# Inverse problem: softening of a Peierls-distorted bismuth lattice

## Data

Consider a model crystal with two bismuth atoms per cell, each of mass $m$ = 209 amu. In the A$_{1g}$ coordinate $x$, the two atoms of every cell are displaced by $+x$ and $-x$ from the undistorted positions. All energies below are per cell.

A calculation with constrained occupations promotes a fraction $n$ of the valence electrons across the gap. It returns the position of the energy minimum and the harmonic frequency $f$ from the curvature there. The readings are made up for this exercise and rounded; the errors are independent standard errors, and $n$ is set without error.

| Quantity | $n=0$ | $n=n_1$ = 1.0 percent |
|---|---|---|
| frequency (THz) | $f_0$ = 2.90 ± 0.02 | $f_1$ = 2.51 ± 0.02 |
| minimum (Å) | $x_i$ = 0.190 ± 0.002 | $x_1$ = 0.165 ± 0.002 |

**Task.** Infer the lattice potential and the excitation at which a suddenly excited lattice crosses $x=0$. Keep $x_1$ back as a check.

## Model

Without excitation, take $V_0=-ax^2/2+bx^4/4$ with $a,b>0$. The bands are $\pm\sqrt{\xi^2+g^2x^2}$, where $\xi$ is the band energy of the undistorted lattice and $g$ the coupling. The gap, at $\xi=0$, is $2g|x|$.

Promoting one electron vertically costs $2\sqrt{\xi^2+g^2x^2}$. For promoted states with $g|x|\ll|\xi|$, expansion to second order gives

$$2|\xi|+\frac{g^2x^2}{|\xi|}.$$

At fixed occupations the promoted carriers therefore add $Knx^2/2$, apart from a constant. Here $K$ is the number of valence electrons per cell times the average of $2g^2/|\xi|$ over the promoted pairs. Take this average to be the same at every $n$. With $n_c=a/K$,

$$V_n(x)=-\frac a2\left(1-\frac n{n_c}\right)x^2+\frac b4x^4 .$$

For $n<n_c$, setting $V_n'=0$ gives the positive minimum $x_n$, and the curvature there gives the frequency:

$$x_n=\sqrt{\frac ab\left(1-\frac n{n_c}\right)},\qquad (2\pi f_n)^2=\frac{2a}{M}\left(1-\frac n{n_c}\right).$$

The kinetic energy is $2\cdot m\dot x^2/2$, so $M=2m$. Position, gap and frequency all scale as $\sqrt{1-n/n_c}$.

## Inversion

Let $r=f_1/f_0$, which is 0.866. Then $r^2=1-n_1/n_c$, and

$$a=\frac{M(2\pi f_0)^2}{2},\qquad b=\frac a{x_i^2},\qquad n_c=\frac{n_1}{1-r^2}.$$

The barrier at $x=0$, measured from the minimum, is $E_0=ax_i^2/4$ before excitation and $E_1=E_0r^4$ at $n_1$.

**Check.** The model predicts $x_1=rx_i$, or 0.164 Å. This differs from the reading by 5.5 × 10⁻⁴ Å, less than the standard error of the difference, 0.0032 Å. The gap at the new minimum is the same fraction $r$ of its initial value.

## Sudden excitation

Let the lattice start at rest at $x_i=\sqrt{a/b}$, with $n$ constant afterwards and no damping. Subtracting the initial potential energy gives

$$V_n(x)-V_n(x_i)=\frac b4\left(x^2-x_i^2\right)\left[x^2-x_i^2\left(1-\frac{2n}{n_c}\right)\right].$$

Motion requires this difference to be zero or negative.

- For $0<n<n_c/2$, the lattice turns back at $x_t=x_i\sqrt{1-2n/n_c}$ and stays on its side.
- For $n>n_c/2$, the difference is negative for all $|x|<x_i$, so the lattice passes through $x=0$.

The crossing threshold $n_c/2$ lies below $n_c$, where the double well disappears. At $n_1$, the turning point is $x_t=x_i\sqrt{2r^2-1}$.

At which excitation does the barrier stop holding the lattice on its side? The plot shows $V_n(x)-V_n(x_i)$ for four values of $n$, with $x_i$ = 0.190 Å and with $b$ and $n_c$ from the inversion; the lattice, released at $x_i$, can move only where its curve does not rise above zero. At $n_1$ the barrier still turns it back at $x_t$, at $n_c/2$ the barrier top lies exactly at the starting energy, and at $3n_c/4$ the top lies below it and the way through $x=0$ is open.

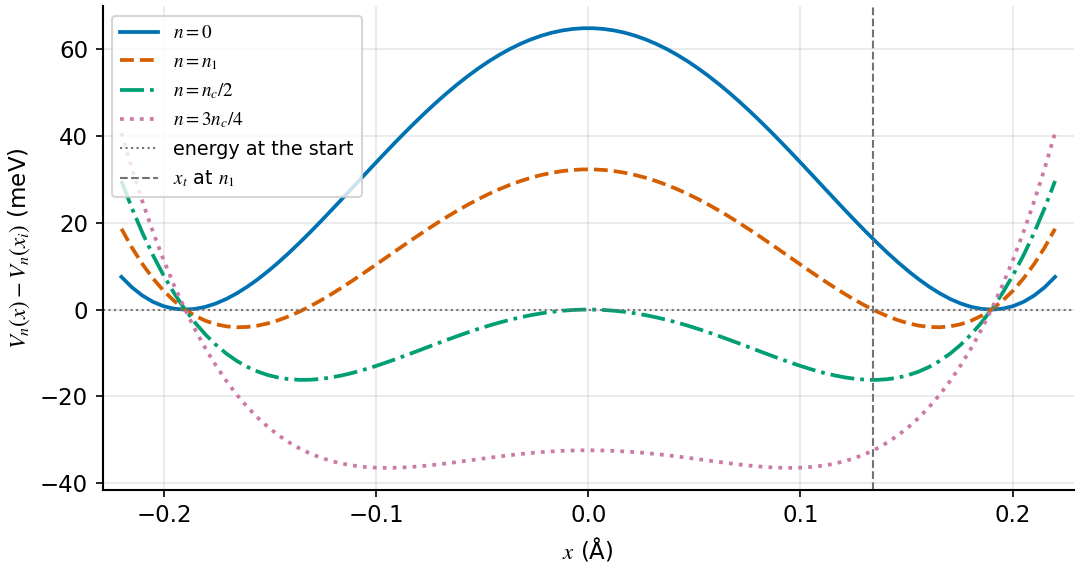

## Errors

To first order, a result $y$ of independent data $d_j$ has

$$\left(\frac{\sigma_y}{y}\right)^2=\sum_j\left(\frac{\partial\ln y}{\partial\ln d_j}\right)^2\left(\frac{\sigma_j}{d_j}\right)^2 .$$

Differentiating the formulas above gives the weights $\partial\ln y/\partial\ln d_j$, with

$$A=\frac{2r^2}{1-r^2},\qquad B=\frac{2r^2}{2r^2-1}.$$

| Result | $f_0$ | $f_1$ | $x_i$ | Value |
|---|---|---|---|---|
| $a$ | 2 | 0 | 0 | 7.19 ± 0.10 eV/Å² |
| $b$ | 2 | 0 | −2 | 199 ± 5.0 eV/Å⁴ |
| $n_c$ | $-A$ | $A$ | 0 | 3.99 ± 0.25 percent |
| $E_0$ | 2 | 0 | 2 | 64.9 ± 1.6 meV |
| $E_1$ | −2 | 4 | 2 | 36.4 ± 1.5 meV |
| $x_t$ | $-B$ | $B$ | 1 | 0.134 ± 0.004 Å |

The error of $E_1$ must be taken from its own row: $E_0$ and $r$ share $f_0$, so their errors are correlated.

Here $A$ is 5.97, so $n_c$ has a larger relative error than $r$. Since $A=2(n_c/n_1-1)$, the amplification grows as $n_1$ is lowered at fixed relative frequency errors.

## Answer

The crossing threshold is $n_c/2$ = 1.99 ± 0.13 percent. The excitation $n_1$ lies below it by 7.9 standard errors. In this model, the lattice at $n_1$ softens and swings inward to $x_t$ without crossing the barrier.